# Weakest-link lifetime of a capacitor array

An array of $M$ independent, identical cells whose lives follow a Weibull law with slope $b$ and scale life $h$ again has a Weibull life. Its slope is $b$ and its scale life is $hM^{-1/b}$. The problems below derive this, turn it into a life at a chosen failure fraction, and apply it to a model 1 Mbit HfO2 test array.

## Conventions and premises

- Time $t$ runs from the start of stress. Voltage and temperature are constant and the same for all cells.
- A cell fails at the first breakdown of its capacitor dielectric, and it stays failed.
- The array fails when its first cell fails. There is no spare cell, repair or error correction.
- The cells are identical, meaning that they share the same $b>0$ and $h>0$. Their failure times are statistically independent.
- The symbol $h$ is a time, $\ln$ is the natural logarithm, and a failure fraction $f$ is a pure number with $0<f<1$.

The probability that one cell is still working at time $t$ is

$$S(t)=\exp\!\left[-\left(\frac{t}{h}\right)^{b}\right],\qquad t\ge 0 .$$

The probability that it has failed by then is $F(t)=1-S(t)$.

## Problem 1: What do $h$ and $b$ say about one cell?

Find the fraction of cells that have failed at $t=h$. Then find the hazard rate $\lambda(t)$, which is the failure probability per unit time for a cell that has survived until $t$.

### Solution

At $t=h$ the exponent is $-1$ for every value of $b$, so

$$F(h)=1-e^{-1}.$$

The scale life is therefore the time by which a fraction 0.632 of the cells is expected to have failed.

The probability density of the failure time is $-dS/dt$. Dividing it by the surviving fraction gives the hazard rate:

$$\lambda(t)=-\frac{1}{S}\frac{dS}{dt}=-\frac{d\ln S}{dt}=\frac{b}{h}\left(\frac{t}{h}\right)^{b-1},\qquad t>0 .$$

The slope fixes how the hazard changes with age. For $b>1$ it rises with time, for $b=1$ it is constant, and for $b<1$ it falls.

## Problem 2: When does an array of $M$ cells survive?

Find the probability $S_M(t)$ that the array is working at time $t$, and the probability $F_M(t)$ that it has failed. Explain why $F_M$ is not simply $MF$.

### Solution

The array works at time $t$ if and only if all its cells work. Because the failure times are independent, the probability of this joint event is the product of the single-cell probabilities. Because the cells are identical, all $M$ factors are equal:

$$S_M(t)=[S(t)]^M=\exp\!\left[-M\left(\frac{t}{h}\right)^{b}\right].$$

The failure probability follows as

$$F_M(t)=1-[1-F(t)]^M .$$

The same expression comes from counting failures. If every cell stays under stress, the number of cells that have failed by $t$ is binomially distributed. The probability of at least one failure is

$$\sum_{k=1}^{M}\binom{M}{k}F^k(1-F)^{M-k}=1-(1-F)^M,$$

since the full sum from $k=0$ equals 1 and the missing term is $(1-F)^M$.

The product $MF$ is the expected number of failed cells, not a probability. It counts an array with two failed cells twice. For $M=2$ and $F=1/2$ the sum gives 1, whereas the failure probability is $1-(1/2)^2=3/4$. In general $F_M\le MF$, because the probability that at least one event occurs cannot exceed the sum of the event probabilities.

## Problem 3: Is the array life again a Weibull life?

Show that $S_M$ has the Weibull form, and find its slope and scale life. Describe how the line of the array lies relative to that of a cell on a Weibull plot.

### Solution

Suppose that the array has slope $c$ and scale life $h_M$. Then for every $t>0$

$$\left(\frac{t}{h_M}\right)^{c}=M\left(\frac{t}{h}\right)^{b}.$$

Take logarithms of both sides:

$$c\ln t-c\ln h_M=b\ln t-b\ln h+\ln M .$$

Both sides are linear in $\ln t$. They agree at all times only if the coefficients of $\ln t$ agree, so $c=b$. The remaining terms give

$$\ln h_M=\ln h-\frac{\ln M}{b},\qquad\text{hence}\qquad h_M=h\,M^{-1/b}.$$

With these values the two sides are equal, so the array life is a Weibull life.

A Weibull plot has the horizontal coordinate $X=\ln t$ and the vertical coordinate $Y=\ln[-\ln(1-F)]$. In these coordinates the two laws are straight lines:

$$Y_{\text{cell}}=b(X-\ln h),\qquad Y_{\text{array}}=b(X-\ln h)+\ln M .$$

The lines are parallel. The array line lies higher by $\ln M$, which is the same as a shift to the left by $(\ln M)/b$.

For example, $b=2$ and $M=100$ give $h_M=h/10$. The rule $h_M=h/M$ holds for $M>1$ only when $b=1$.

The result also survives a regrouping of the cells. Divide the array into $K$ equal blocks of $M/K$ cells. Each block has the scale life $h(M/K)^{-1/b}$. Treating the blocks as $K$ independent links multiplies this by $K^{-1/b}$, which returns $hM^{-1/b}$.

## Problem 4: Can the result be obtained from hazard rates?

Find the hazard rate of the array from that of a cell, and confirm the scale life of Problem 3.

### Solution

Since $\ln S_M=M\ln S$, differentiation gives

$$\lambda_M(t)=-\frac{d\ln S_M}{dt}=M\lambda(t)=\frac{Mb}{h}\left(\frac{t}{h}\right)^{b-1}.$$

The hazards of the cells add. In a working array each of the $M$ cells can be the next to fail, and each contributes $\lambda(t)$.

A Weibull law with slope $b$ and scale life $h_M$ has the hazard

$$\frac{b}{h_M}\left(\frac{t}{h_M}\right)^{b-1}=\frac{b\,t^{b-1}}{h_M^{\,b}} .$$

The summed hazard equals $Mb\,t^{b-1}/h^b$. The two expressions agree if $h_M^{-b}=Mh^{-b}$, which is again $h_M=hM^{-1/b}$.

This form shows what adds from cell to cell: it is $h^{-b}$, not $h^{-1}$.

## Problem 5: When has a fraction $f$ of the arrays failed?

Consider a large population of equal arrays. Find the time $t_f$ at which the array failure probability is $f$. Which failure fraction $p$ has a single cell reached at that time?

### Solution

$F_M$ increases strictly from 0 towards 1, so each $f$ between 0 and 1 belongs to exactly one time. Set the surviving fraction equal to $1-f$:

$$1-f=\exp\!\left[-M\left(\frac{t_f}{h}\right)^{b}\right].$$

Taking the logarithm, changing the sign and dividing by $M$ gives

$$\left(\frac{t_f}{h}\right)^b=\frac{-\ln(1-f)}{M}.$$

The life at failure fraction $f$ is therefore

$$\boxed{\,t_f=h\left[\frac{-\ln(1-f)}{M}\right]^{1/b}=h_M\,[-\ln(1-f)]^{1/b}\,}$$

The quantity $-\ln(1-f)$ is positive, because $1-f$ lies between 0 and 1.

For the cell fraction, use $1-f=(1-p)^M$ from Problem 2:

$$p=1-(1-f)^{1/M}.$$

The life of the array at fraction $f$ is thus the life of a cell at the fraction $p$. For $M>1$, $p$ is smaller than $f$. 

## Problem 6: How is a reading on one array carried over to another?

Array 1 has $M_1$ cells and a known life $t_1$ at failure fraction $f_1$. Array 2 consists of $M_2$ cells of the same kind under the same stress. Find its life $t_2$ at fraction $f_2$. Then show how two array sizes yield the slope.

### Solution

Write the boxed formula for both arrays and divide. The cell scale life cancels:

$$\frac{t_2}{t_1}=\left[\frac{M_1}{M_2}\,\frac{\ln(1-f_2)}{\ln(1-f_1)}\right]^{1/b}.$$

A larger array and a smaller permitted failure fraction both shorten the life, and both enter with the exponent $1/b$.

For equal failure fractions the logarithms cancel too. Solving for the slope with $M_1\ne M_2$ gives

$$b=\frac{\ln(M_2/M_1)}{\ln(t_1/t_2)} .$$

If an array with 16 times as many cells has one eighth of the life, then $b=\ln 16/\ln 8=4/3$.

## Problem 7: What are the mean life and the relative spread?

Find the mean array life and the ratio of its standard deviation to its mean. Does a larger array have a relatively narrower distribution of lives?

### Solution

For a non-negative failure time $T$ the mean is the integral of the survival probability. Substitute $x=(t/h_M)^b$, so that $t=h_Mx^{1/b}$:

$$\langle T\rangle=\int_0^\infty S_M\,dt=\frac{h_M}{b}\int_0^\infty x^{1/b-1}e^{-x}\,dx=h_M\,\Gamma\!\left(1+\frac1b\right).$$

The last step uses $\Gamma(1+z)=z\,\Gamma(z)$ with $z=1/b$. In the same way

$$\langle T^2\rangle=\int_0^\infty 2t\,S_M\,dt=h_M^2\,\Gamma\!\left(1+\frac2b\right).$$

The relative spread is

$$\frac{\sigma}{\langle T\rangle}=\sqrt{\frac{\Gamma(1+2/b)}{[\Gamma(1+1/b)]^2}-1}\,.$$

It contains $b$ but not $M$. A larger array fails earlier, but the relative spread of its life is unchanged. This is the counterpart of the parallel lines in Problem 3.

## Problem 8: How much does an error in the slope matter?

The slope is taken as $b'$ instead of $b$. Compare the predicted lives at fraction $f$ in two cases: (a) the cell scale life $h$ is held fixed, and (b) the array scale life $h_M$ is held fixed.

### Solution

Let $L=-\ln(1-f)$.

**(a) Fixed cell scale life.** From $t_f=h(L/M)^{1/b}$,

$$\frac{t_f'}{t_f}=\left(\frac{L}{M}\right)^{1/b'-1/b},\qquad \left.\frac{\partial\ln t_f}{\partial b}\right|_{h}=\frac{\ln(M/L)}{b^2}.$$

**(b) Fixed array scale life.** From $t_f=h_ML^{1/b}$,

$$\frac{t_f'}{t_f}=L^{1/b'-1/b},\qquad \left.\frac{\partial\ln t_f}{\partial b}\right|_{h_M}=\frac{-\ln L}{b^2}.$$

The sensitivities differ by $(\ln M)/b^2$. This is the price of extrapolating from one cell to $M$ cells. For $L<1$ and $M>1$ both sensitivities are positive, and that in case (a) is the larger. A small error in $b$ then changes the predicted life by a smaller factor when $h_M$ is held fixed than when $h$ is.

## Problem 9: The 1 Mbit HfO2 test array

A model HfO2 test array stores one bit per cell, and 1 Mbit means $2^{20}$ cells, so $M=$ 1048576. The slope is $b=$ 1.2. At the chosen constant stress the cell scale life is assumed to be $h=$ 10¹⁰ s. The lives below are those of this model.

1. Find the scale life and the mean life of the array.
2. Find the array lives at the failure fractions 0.001, 0.01, 0.1 and 0.5.
3. Which fraction of cells has failed when the array failure fraction is 0.01?
4. What error results from dividing $h$ by $M$?
5. How does the life at $f=$ 0.01 change if the slope is 1.1, an assumed alternative?
6. Which cell scale life gives an array life of 10⁶ s at $f=$ 0.01?

### Solution

**1. Scale and mean life.** The reduction factor is $M^{-1/b}=$ 9.61 × 10⁻⁶. The array scale life is therefore

$h_M=hM^{-1/b}=$ 9.61 × 10⁴ s.

With Problem 7, the mean life is 9.04 × 10⁴ s and the relative spread is 0.837.

The step from $h$ to $h_M=hM^{-1/b}$ in Problem 3 is a shift of the failure probability $F_M(t)$ along a logarithmic time axis, plotted here for a single cell, for $2^{10}$ cells and for the full array, with $b=$ 1.2 and $h=$ 10¹⁰ s held fixed. The curves move to earlier times as $M$ grows but keep their shape. Each crosses the level $1-e^{-1}$ at its own scale life.

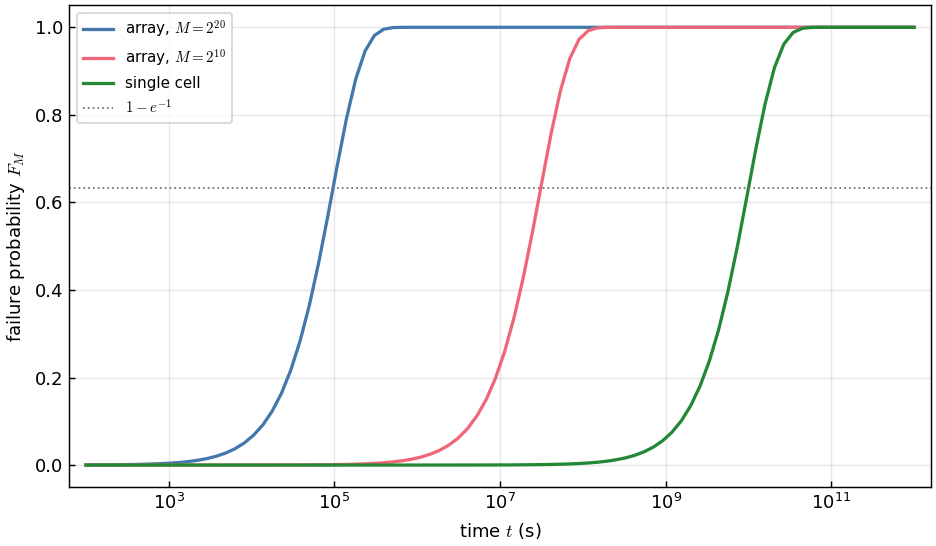

**2. Lives at given failure fractions.** Insert each $f$ into $t_f=h_M[-\ln(1-f)]^{1/b}$:

| Failure fraction $f$ | $t_f/h_M$ | Array life $t_f$ in s |
|---|---|---|
| 0.001 | 0.00316 | 304 |
| 0.01 | 0.0216 | 2080 |
| 0.1 | 0.153 | 1.47 × 10⁴ |
| 0.5 | 0.737 | 7.08 × 10⁴ |

The last row is the median life. Half of the arrays are expected to have failed by then.

**3. Cell fraction.** At the life for $f=$ 0.01 the failed fraction of cells is

$p=1-(1-f)^{1/M}=$ 9.58 × 10⁻⁹.

If the cells stay under stress after the first failure, the expected number of failed cells per array is $Mp=$ 0.0101. The array life thus rests on the cell law holding down to the fraction $p$.

**4. Division by $M$.** The quotient $h/M$ is 9540 s. The correct scale life is larger by the factor $M^{1-1/b}=$ 10.1. The error comes from adding $h^{-1}$ over the cells, where Problem 4 requires $h^{-b}$.

**5. Changed slope.** With $h$ held fixed, the life at $f=$ 0.01 is multiplied by 0.247. With the array scale life $h_M$ held fixed, it is multiplied by 0.706. Both factors are below 1, and the first is the smaller, as Problem 8 requires for a slope that is lowered.

**6. Required cell scale life.** Solve the boxed formula for $h$:

$$h=t_f\left[\frac{M}{-\ln(1-f)}\right]^{1/b}.$$

For the requested array life this gives $h=$ 4.81 × 10¹² s, which is 481 times the assumed cell scale life. The same factor separates the requested array life from the value in the table, because $t_f$ is proportional to $h$ at fixed $M$, $b$ and $f$.